\section*{Self-limited interlayer growth on Si(111): margin comments}

These comments annotate the growth law
\begin{equation}\label{eq:law}
x(t)=\frac{N_s}{a}\left[1-\exp\left(-\frac{a k_0 t}{N_s}\right)\right]
\end{equation}
for the oxynitridation of a model Si(111) surface. Here $x$ is the thickness added since $t=0$, $k_0$ is the initial growth rate, $N_s$ is the number of interface sites per area, and $a$ is the number of site-blocking nitrogen atoms per area left by each unit of added thickness. The attempt in comment 4 is wrong: it puts the total nitrogen of the film where the law requires the nitrogen on interface sites.

\paragraph{1. On the premises.}
The interface is planar and carries a constant density $N_s$ of equivalent sites. One nitrogen atom blocks one site, so $N$ blocking atoms per area give the coverage $\theta=N/N_s$, which lies between 0 and 1. With this picture, four premises set the range of validity of Eq.~\eqref{eq:law}.
\begin{itemize}
\item[(i)] The growth rate is $k_0(1-\theta)$. The constant $k_0$ depends neither on the thickness nor on the nitrogen in the body of the film.
\item[(ii)] An added thickness $dx$ leaves $a\,dx$ blocking atoms per area, with constant $a>0$. They remain on sites as the interface advances, and are neither desorbed nor buried.
\item[(iii)] The same $dx$ incorporates a further $b\,dx$ nitrogen atoms per area that occupy no interface site, with constant $b\geq0$.
\item[(iv)] At $t=0$ neither the interface nor the film contains nitrogen.
\end{itemize}
Both $a$ and $b$ have the dimension of a number per volume. The atoms counted by $a$ nevertheless collect in one plane, so $a$ is a yield per unit of growth and is not the local concentration in the body of the film.

\paragraph{2. On the site density of a (111) face.}
Take a diamond lattice of cube edge $d$, and assign one site to each atom of a single atomic plane. A (100) plane is a square net of spacing $d/\sqrt2$, with the area $d^2/2$ per atom. A (111) plane is a triangular net of the same spacing, with the area $\sqrt3\,d^2/4$ per atom. Hence
\begin{equation}\label{eq:sites}
\frac{N_s^{(111)}}{N_s^{(100)}}=\frac{2}{\sqrt3}=1.155.
\end{equation}
For the (111) interface we assume the round value $N_s=8\ \mathrm{nm^{-2}}$, which corresponds to $6.93\ \mathrm{nm^{-2}}$ on (100). The numerical results that rest on this value belong to the model.

\paragraph{3. On what is given.}
The exercise supplies made-up readings of the added thickness $x$ and of the nitrogen dose $D$ at three equally spaced times. The dose counts every nitrogen atom per area, at whatever depth it lies. The last column is the quotient of the dose and the site density.
\begin{center}
\begin{tabular}{ccccc}
\hline
$i$ & $t_i$ (s) & $x_i$ (nm) & $D_i$ (nm$^{-2}$) & $D_i/N_s$\\
\hline
1 & 60 & 0.60 & 6.0 & 0.750\\
2 & 120 & 1.02 & 10.2 & 1.275\\
3 & 180 & 1.31 & 13.1 & 1.637\\
\hline
\end{tabular}
\end{center}
The quantity sought is the thickness at which growth ends.

\paragraph{4. A wrong attempt.}
\emph{The reasoning in this comment is wrong, and so is its answer.} Its results carry the subscript $w$. The dose is proportional to the thickness, and the first reading fixes the constant:
\begin{equation}\label{eq:w1}
D=cx,\qquad c=\frac{D_1}{x_1}=10\ \mathrm{nm^{-3}}.\tag{W1}
\end{equation}
Nitrogen blocks sites, the attempt continues, so the coverage is the dose divided by the site density:
\begin{equation}\label{eq:w2}
\theta_w=\frac{D}{N_s}=\frac{c\,x_w}{N_s}.\tag{W2}
\end{equation}
Growth is proportional to the free fraction,
\begin{equation}\label{eq:w3}
\frac{dx_w}{dt}=k_0\left(1-\frac{c\,x_w}{N_s}\right),\tag{W3}
\end{equation}
and the solution that starts from zero is
\begin{equation}\label{eq:w4}
x_w(t)=\frac{N_s}{c}\left[1-\exp\left(-\frac{c k_0t}{N_s}\right)\right].\tag{W4}
\end{equation}
The wrong answer is a limiting thickness $x_{w,\infty}=N_s/c=0.800$~nm.

Equation~\eqref{eq:w4} has the right dimension, starts with the slope $k_0$, and saturates at a value independent of $k_0$. It shares all three properties with Eq.~\eqref{eq:law}, so none of them can expose the mistake.

\paragraph{5. The symptom.}
The supposed coverage exceeds one. By the last column of the table it is 1.275 at the second reading and 1.637 at the third: more sites would be blocked than exist. At the second reading Eq.~\eqref{eq:w3} then gives the negative rate $-0.275\,k_0$, yet the film gains another 0.29~nm in the next interval. Equivalently, the thicknesses $x_2$ and $x_3$ both lie above the supposed limit of 0.800~nm.

No adjustment of $k_0$ removes the contradiction, because $k_0$ does not enter that limit. If $k_0$ is chosen to make Eq.~\eqref{eq:w4} pass through the first reading, the exponential equals $1-cx_1/N_s$ at $t_1$ and the square of this at $t_2=2t_1$. The prediction for the second reading is then
\begin{equation}
x_w(t_2)=x_1\left(2-\frac{cx_1}{N_s}\right)=0.750\ \mathrm{nm},
\end{equation}
against the given 1.02~nm. The first reading taken alone gives no warning, since there $D_1<N_s$.

\paragraph{6. The faulty line.}
It is Eq.~\eqref{eq:w2}. Equation~\eqref{eq:w1} is correct, and all three readings give the same $c$. Equations~\eqref{eq:w3} and \eqref{eq:w4} follow correctly from the false coverage. What Eq.~\eqref{eq:w2} omits is the division of the dose into two populations. Integrating premises (ii) and (iii) from the initial state (iv) gives
\begin{equation}\label{eq:balance}
N=ax,\qquad D=N+bx=(a+b)\,x.
\end{equation}
The slope of dose against thickness is therefore $c=a+b$. Define the blocking share $f$ of the nitrogen; the coverage is then
\begin{equation}\label{eq:share}
\theta=\frac{N}{N_s}=f\,\frac{D}{N_s},\qquad f=\frac{a}{a+b}.
\end{equation}
Equation~\eqref{eq:w2} sets $f=1$, which holds if and only if $b=0$. It charges an interface site to each atom in the body of the film, although by premise (i) such an atom has no effect on the rate.

Site counting bounds $f$ before any rate equation is solved. Since $\theta\leq1$ at the third reading, $f\leq N_s/D_3=0.611$, and $f=1$ is excluded.

\paragraph{7. The mended derivation.}
Insert $N=ax$ from Eq.~\eqref{eq:balance} into premise (i):
\begin{equation}\label{eq:rate}
\frac{dx}{dt}=k_0\left(1-\frac{ax}{N_s}\right).
\end{equation}
For $x<N_s/a$ the variables separate, and with $x(0)=0$
\begin{equation}\label{eq:time}
k_0t=\int_0^x\frac{dx'}{1-ax'/N_s}=-\frac{N_s}{a}\ln\left(1-\frac{ax}{N_s}\right).
\end{equation}
Solving for $x$ gives Eq.~\eqref{eq:law}, which we write as
\begin{equation}\label{eq:mended}
x=x_\infty\left(1-e^{-t/\tau}\right),\qquad x_\infty=\frac{N_s}{a},\qquad \tau=\frac{N_s}{ak_0}.
\end{equation}
The coverage $\theta=x/x_\infty=1-e^{-t/\tau}$ stays below one at every finite time, and the rate $k_0e^{-t/\tau}$ stays positive. The dose tends to
\begin{equation}\label{eq:dose}
D_\infty=cx_\infty=\frac{N_s}{f},
\end{equation}
which exceeds $N_s$ whenever $b>0$. A dose larger than the site density is thus compatible with continued growth, and the symptom has disappeared.

\paragraph{8. On ``independent of $k_0$''.}
The limit follows from a count: growth ends when $ax=N_s$, and this condition contains no rate. To see how far that carries, let the rate on a free interface be a function $k_0(t)\geq0$, with $a$ still constant. The left side of Eq.~\eqref{eq:time} becomes an integral, and
\begin{equation}
x=\frac{N_s}{a}\left[1-\exp\left(-\frac{aK(t)}{N_s}\right)\right],\qquad K(t)=\int_0^t k_0(t')\,dt'.
\end{equation}
Every schedule for which $K$ grows without bound leads to the same $N_s/a$. The independence is a statement at fixed $a$ and $N_s$. A change of process conditions that doubles $k_0$ alone halves $\tau$ and leaves $x_\infty$ unchanged; one that doubles $a$ alone halves both.

\paragraph{9. On finding $a$ without the dose.}
The thickness readings determine $x_\infty$ and $\tau$. Put $q=e^{-t_1/\tau}$. Equation~\eqref{eq:mended} gives $x_1=x_\infty(1-q)$ and $x_2=x_\infty(1-q^2)$, whose quotient is $1+q$. Provided $x_1<x_2<2x_1$, as holds here,
\begin{equation}\label{eq:fit}
q=\frac{x_2}{x_1}-1,\qquad x_\infty=\frac{x_1^2}{2x_1-x_2},\qquad \tau=-\frac{t_1}{\ln q}.
\end{equation}
The readings give $q=0.700$, $\tau=168$~s and the mended answer
\begin{equation}
x_\infty=2\ \mathrm{nm}.
\end{equation}
The initial rate is $k_0=x_\infty/\tau=0.0119$~nm/s. The third thickness was not used in Eq.~\eqref{eq:fit} and serves as a check: $x_\infty(1-q^3)=1.314$~nm agrees with the given 1.31~nm to the last digit of that reading.

With the assumed site density, $a=N_s/x_\infty=4\ \mathrm{nm^{-3}}$. The dose now supplies the remainder, $b=c-a=6\ \mathrm{nm^{-3}}$, and the share $f=0.400$, which respects the bound of comment 6. By Eq.~\eqref{eq:share} the coverages at the three readings are 0.300, 0.510 and 0.655. The final dose is $20\ \mathrm{nm^{-2}}$, of which $8\ \mathrm{nm^{-2}}$ occupies sites.

\paragraph{10. The size of the error.}
Compare the two laws at the same $N_s$ and the same $k_0$, the one found in comment 9. Since $c=a/f$, the wrong attempt multiplies both the limit and the time constant by $f$:
\begin{equation}
x_{w,\infty}=f\,x_\infty,\qquad \tau_w=f\,\tau=67.3\ \mathrm{s}.
\end{equation}
With $u=t/\tau$ the ratio of the thicknesses is
\begin{equation}\label{eq:ratio}
\frac{x_w}{x}=f\,\frac{1-e^{-u/f}}{1-e^{-u}}
=\frac{\int_0^u e^{-v}\,e^{-(1/f-1)v}\,dv}{\int_0^u e^{-v}\,dv}.
\end{equation}
The last form is a weighted mean of $e^{-(1/f-1)v}$, which for $f<1$ is a decreasing function of $v$. Extending the interval adds smaller values to the mean, so the ratio falls steadily from 1 at the start to $f$ at long times. For small $u$,
\begin{equation}
\frac{x_w}{x}=1-\frac12\left(\frac1f-1\right)u+O(u^2).
\end{equation}
The relative error therefore vanishes at the start of growth and approaches its largest value, $1-f$, at saturation. For the model (111) interface:
\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & mended $x$ (nm) & wrong $x_w$ (nm) & shortfall (\%)\\
\hline
60 & 0.600 & 0.472 & 21.3\\
120 & 1.020 & 0.666 & 34.8\\
180 & 1.314 & 0.745 & 43.3\\
$\infty$ & 2.000 & 0.800 & 60.0\\
\hline
\end{tabular}
\end{center}
The time needed to reach nine tenths of the limit is $\tau\ln10=387$~s, whereas the wrong attempt gives $\tau_w\ln10=155$~s. At that earlier time the film has reached the fraction $1-10^{-f}=0.602$ of its limit.

Counting all the nitrogen as blocking multiplies both the limit and the time constant by $f=0.400$, as the plot of the two laws against time shows for the same $N_s=8\ \mathrm{nm^{-2}}$ and $k_0=0.0119$~nm/s. The curves leave the origin with the same slope, but the wrong one levels off at 0.800~nm, below the second and third readings. The mended curve, fixed by the first two readings, also meets the third and rises on toward $x_\infty=2$~nm.

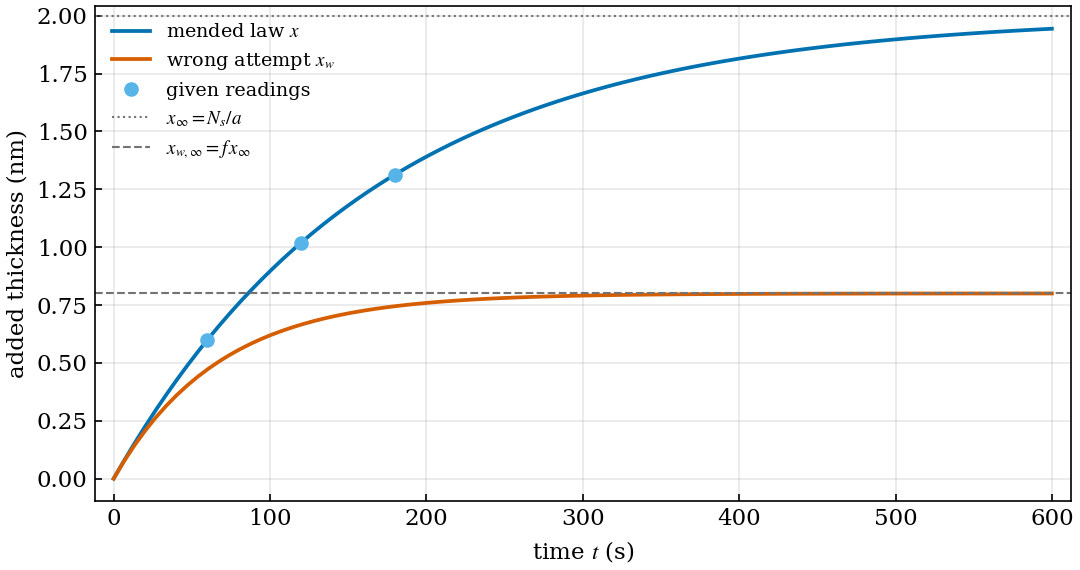

\paragraph{11. The error in a gate stack.}
Treat the interlayer as a uniform dielectric of relative permittivity $\kappa$ in series with the other layers. A thickness $x$ adds $x/(\kappa\varepsilon_0)$ to the inverse capacitance per area, where $\varepsilon_0$ is the vacuum permittivity. Its equivalent oxide thickness, defined as the thickness of a reference oxide that adds the same amount, is $(\kappa_{\mathrm{ref}}/\kappa)\,x$. With the assumed values $\kappa=5$ and $\kappa_{\mathrm{ref}}=3.9$, the saturated layer contributes 1.56~nm, and the wrong attempt allows for 0.624~nm. The equivalent thickness of the stack is underestimated by
\begin{equation}
\frac{\kappa_{\mathrm{ref}}}{\kappa}\,(1-f)\,x_\infty=0.936\ \mathrm{nm}.
\end{equation}

\paragraph{12. On telling this error from a wrong site density.}
At equal $a$ and $k_0$, Eqs.~\eqref{eq:sites} and \eqref{eq:mended} make both $x_\infty$ and $\tau$ larger on (111) than on (100) by the factor $2/\sqrt3$. Using the (100) density for the (111) face would give a limit of 1.73~nm, a shortfall of 13.4\,\%, smaller than the 60.0\,\% caused by counting all the nitrogen. If $f$ is the same on both faces, it cancels from the quotient of the two wrong limits. The wrong attempt then gives the correct ratio between the orientations, and that ratio cannot reveal the mistake.

Conversely, Eq.~\eqref{eq:w4} becomes identical to Eq.~\eqref{eq:law} if its site density is raised to $N_s/f$. Readings of thickness and total dose therefore fix $c$ and the quotient $N_s/a$, but not $N_s$ and $a$ separately, and the symptom of comment 5 rests on a site density fixed independently of them. Forcing the wrong attempt to fit would take $20\ \mathrm{nm^{-2}}$, or 2.50 sites per atom of the model (111) plane, in contradiction with the one site per atom laid down in comment 2.